# Closed Pao–Sah current of the undoped symmetric double-gate transistor

## Statement and conventions

A body of thickness $t_{si}$ and permittivity $\varepsilon_{si}$ lies between two equal gates, each behind an oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The coordinate $x$ runs across the body from $-t_{si}/2$ to $t_{si}/2$, and $y$ runs from source to drain over the length $L$. The width is $W$, and $q>0$ is the elementary charge. Write

$$\phi=\frac{kT}{q},\qquad C=\frac{\varepsilon_{ox}}{t_{ox}},\qquad r=\frac{\varepsilon_{si}t_{ox}}{\varepsilon_{ox}t_{si}}=\frac{\varepsilon_{si}}{C\,t_{si}} .$$

The electron quasi-Fermi potential $V(y)$ is 0 at the source and $V_D$ at the drain. The zero of the electrostatic potential $\psi$ is chosen so that

$$n=n_i\,e^{(\psi-V)/\phi}.$$

$U$ is the gate voltage minus the gate-to-body work-function difference (as a voltage), so each oxide carries the voltage $U-\psi_s$, with $\psi_s=\psi(\pm t_{si}/2)$. The current $I$ is positive when it enters the drain.

**To show:**

$$I=\mu\frac WL\,K\,[F(b_s)-F(b_d)],\qquad K=\frac{4\varepsilon_{si}}{t_{si}}\left(\frac{2kT}{q}\right)^2,$$

$$F(b)=b\tan b-\frac{b^2}{2}+r\,b^2\tan^2 b ,$$

where $b_s$ and $b_d$ are the solutions in $0<b<\pi/2$, at $V=0$ and $V=V_D$, of the gate condition

$$\frac{U-V}{2\phi}+\ln B=\ln b-\ln\cos b+2r\,b\tan b,\qquad B=\frac{t_{si}}2\sqrt{\frac{q n_i}{2\varepsilon_{si}\phi}} .\tag{1}$$

**Common starting point.** The charge in the body is that of the electrons, and the field gradient along $y$ is dropped from Poisson's equation:

$$\varepsilon_{si}\psi''=qn,\qquad \psi'(0)=0,\qquad \varepsilon_{si}\psi'(t_{si}/2)=C(U-\psi_s).\tag{2}$$

Primes on $\psi$ denote $d/dx$. The drift-diffusion current density is $J_y=-q\mu n\,dV/dy$. With $V$ independent of $x$ and $\mu$ constant, integration over the cross-section gives $I=\mu WQ\,dV/dy$, where $Q=q\int n\,dx$ is the magnitude of the electron charge per area, both halves of the body included. In steady state without recombination, generation or gate leakage, $I$ does not depend on $y$. Hence

$$I=\mu\frac WL\int_0^{V_D}Q\,dV.\tag{3}$$

## Derivation A: potential profile and change of variable

**Step A1: profile.** Let $\psi_0$ and $n_0$ be the values at $x=0$, and put $\psi=\psi_0-2\phi\ln w$. Then $n=n_0/w^2$, and Poisson's equation becomes

$$w'^2-ww''=k^2,\qquad k^2=\frac{qn_0}{2\varepsilon_{si}\phi},\qquad w(0)=1,\quad w'(0)=0 .$$

Differentiation gives $w'w''-ww'''=0$, so $w''/w$ is constant. At $x=0$ this constant is $-k^2$. Therefore $w=\cos kx$ and

$$\psi=\psi_0-2\phi\ln\cos kx .$$

Define $b=kt_{si}/2$. A finite potential throughout the body requires $0<b<\pi/2$.

**Step A2: charge.** By Gauss's law and symmetry,

$$Q=2\varepsilon_{si}\psi'(t_{si}/2)=\frac{4\varepsilon_{si}}{t_{si}}\,(2\phi)\,b\tan b .\tag{4}$$

**Step A3: gate condition.** The definitions of $k$, $b$ and $B$ give $n_0/n_i=(b/B)^2$, so $\psi_0=V+2\phi\ln(b/B)$ and

$$\psi_s=V+2\phi\ln\frac{b}{B\cos b}.$$

The oxide voltage is $Q/(2C)=4\phi\,r\,b\tan b$. Setting it equal to $U-\psi_s$ gives (1). The right side of (1) rises strictly from $-\infty$ to $\infty$ on $0<b<\pi/2$, so each $V$ has one solution $b$.

**Step A4: integration.** At fixed $U$, differentiation of (1) gives

$$dV=-2\phi\left[\frac1b+\tan b+2r\frac{d(b\tan b)}{db}\right]db .$$

Insert this and (4) into (3). The minus sign exchanges the limits:

$$I=\mu\frac WL K\int_{b_d}^{b_s}\left[\tan b+b\tan^2b+2r\,b\tan b\,\frac{d(b\tan b)}{db}\right]db .$$

Since $d(b\tan b)/db=\tan b+b+b\tan^2b$, the first two terms equal $d(b\tan b)/db-b$. The last term is $d(r\,b^2\tan^2b)/db$. The integrand is therefore $dF/db$, which proves the result. ∎

## Derivation B: stationary energy functional

This route obtains the integral in (3) without expressing $dV$ through $b$.

**Step B1: functional.** For a cross-section at given $V$, define the energy per area

$$G[\psi;V]=\int_{-t_{si}/2}^{t_{si}/2}\left[kT\,n_i e^{(\psi-V)/\phi}+\frac{\varepsilon_{si}}2\psi'^2\right]dx+\sum_{\pm}\frac C2\left[U-\psi(\pm t_{si}/2)\right]^2 .$$

Its first variation, after integration by parts, is

$$\delta G=\int(qn-\varepsilon_{si}\psi'')\,\delta\psi\,dx+\sum_\pm\left[\pm\varepsilon_{si}\psi'-C(U-\psi)\right]_{\pm t_{si}/2}\delta\psi(\pm t_{si}/2).$$

It vanishes for every $\delta\psi$ when $\psi$ solves (2).

**Step B2: current as a difference.** Let $G^*(V)$ be the value of $G$ at this solution. When $V$ changes, the accompanying change of $\psi$ contributes nothing to first order, because $\delta G=0$. The explicit dependence on $V$ remains:

$$\frac{dG^*}{dV}=-\int qn\,dx=-Q .$$

With (3),

$$I=\mu\frac WL\left[G^*(0)-G^*(V_D)\right].\tag{5}$$

**Step B3: field.** Let $g=\psi'$. Since $kT\,n'=qng$ and $\varepsilon_{si}g'=qn$, the quantity $\varepsilon_{si}g^2/2-kTn$ is constant across the body. Its value at the centre gives

$$\frac{\varepsilon_{si}}2g^2=kT(n-n_0).\tag{6}$$

Elimination of $n$ leaves a Riccati equation,

$$g'=\frac{qn_0}{\varepsilon_{si}}+\frac{g^2}{2\phi},\qquad g(0)=0 .$$

Separation of variables gives $g=2\phi k\tan kx$ with $k^2=qn_0/(2\varepsilon_{si}\phi)$. Put $b=kt_{si}/2$. Then $Q=2\varepsilon_{si}g(t_{si}/2)=(8\varepsilon_{si}\phi/t_{si})\,b\tan b$. Integration of $g$ gives $\psi_s=\psi_0-2\phi\ln\cos b$. With $n_0=n_ie^{(\psi_0-V)/\phi}$, the surface condition in (2) becomes (1).

**Step B4: value of the functional.** The three parts of $G^*$ are:

- electron term: $\int kTn\,dx=\phi Q$;
- field energy in the body, from (6): $\phi Q-kTn_0t_{si}$;
- field energy in the two oxides: $2\cdot\frac C2\left(\frac{Q}{2C}\right)^2=\frac{Q^2}{4C}$.

Now insert $Q$ and $n_0=8\varepsilon_{si}\phi b^2/(qt_{si}^2)$:

$$2\phi Q=K\,b\tan b,\qquad kTn_0t_{si}=K\frac{b^2}2,\qquad \frac{Q^2}{4C}=K\,r\,b^2\tan^2b .$$

Thus $G^*=K\,F(b)$, and (5) is the stated result. ∎

## What each route assumes

**Both routes** use an undoped body with electron charge alone, Boltzmann statistics, equal gates, charge-free oxides and interfaces, the one-dimensional Poisson equation, $V$ independent of $x$, constant mobility, and a steady current without recombination, generation or leakage.

**Route A** also uses an invertible, differentiable relation between $V$ and $b$. Equation (1) supplies it, because its right side is strictly increasing and smooth.

**Route B** also uses stationarity under variations in the body and at both surfaces, and a solution $\psi$ that is differentiable in $V$. The smooth solution of (1) supplies this differentiability. Equation (5) needs no explicit profile.

## Application: silicon body in saturation

**Data.** The body is 15 nm thick and the temperature is 400 K. The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K), and the model takes it as unchanged at the working temperature. Each gate oxide is 1.5 nm thick, with an assumed relative permittivity of 3.9. The intrinsic density is assumed to be 5 × 10¹² cm⁻³ and the mobility 200 cm²/(V s). Further, $W$ = 1000 nm, $L$ = 1000 nm, $U$ = 1 V and $V_D$ = 1.5 V. The current found is that of this model.

**Saturation limit.** For $V\to\infty$ at fixed $U$, the left side of (1) tends to $-\infty$. Hence $b_d\to0$ and $F(b_d)\to0$, so

$$I_{sat}=\mu\frac WL\,K\,F(b_s).$$

**Evaluation.** The parameters are $r$ = 0.300 and $B$ = 0.00251. Equation (1) then gives:

| Quantity | Source | Drain |
|---|---:|---:|
| $b$ | 1.4325 | 1.78 × 10⁻⁶ |
| $F(b)$ | 41.1 | 1.58 × 10⁻¹² |

At the source, the three terms of $F$ are 10.3, −1.03 and 31.8, in the order of the formula.

The body part of the source contribution, $\mu(W/L)K(b_s\tan b_s-b_s^2/2)$, is compared with the oxide part, $\mu(W/L)K\,r\,b_s^2\tan^2b_s$, and with the full current $I$ as $U$ varies, at $V_D$ = 1.5 V and with the other data unchanged. At low $U$ the body part carries nearly all of the current. The two parts cross as $U$ rises, and at the upper end the oxide part is the larger.

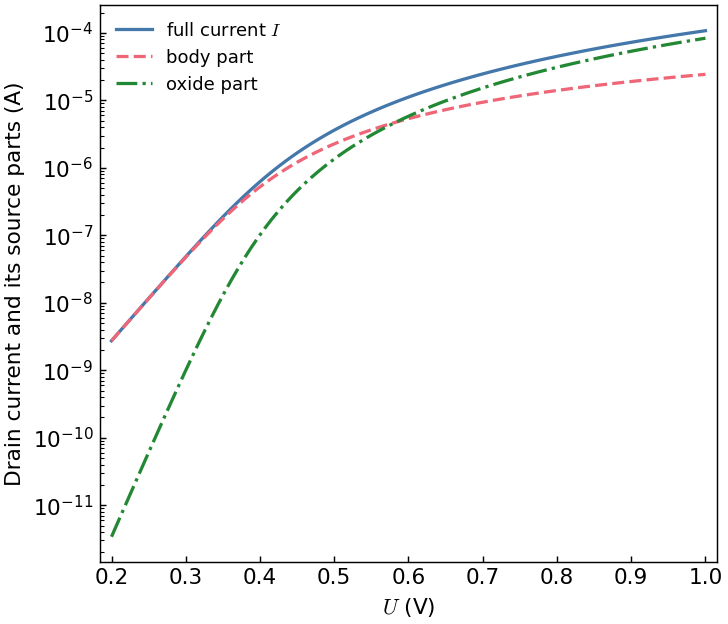

The current lies below its saturation limit by the fraction $F(b_d)/F(b_s)$ = 3.9 × 10⁻¹⁴. With $K$ = 1.31 × 10⁻⁴ J/m², the drain current is

**$I$ = 1.08 × 10⁻⁴ A.**

**Check.** Direct numerical integration of the electron term and the body field energy, plus the oxide energy, gives $G^*(0)$ = 0.00539 J/m² at the source. The closed form gives $K\,F(b_s)$ = 0.00539 J/m².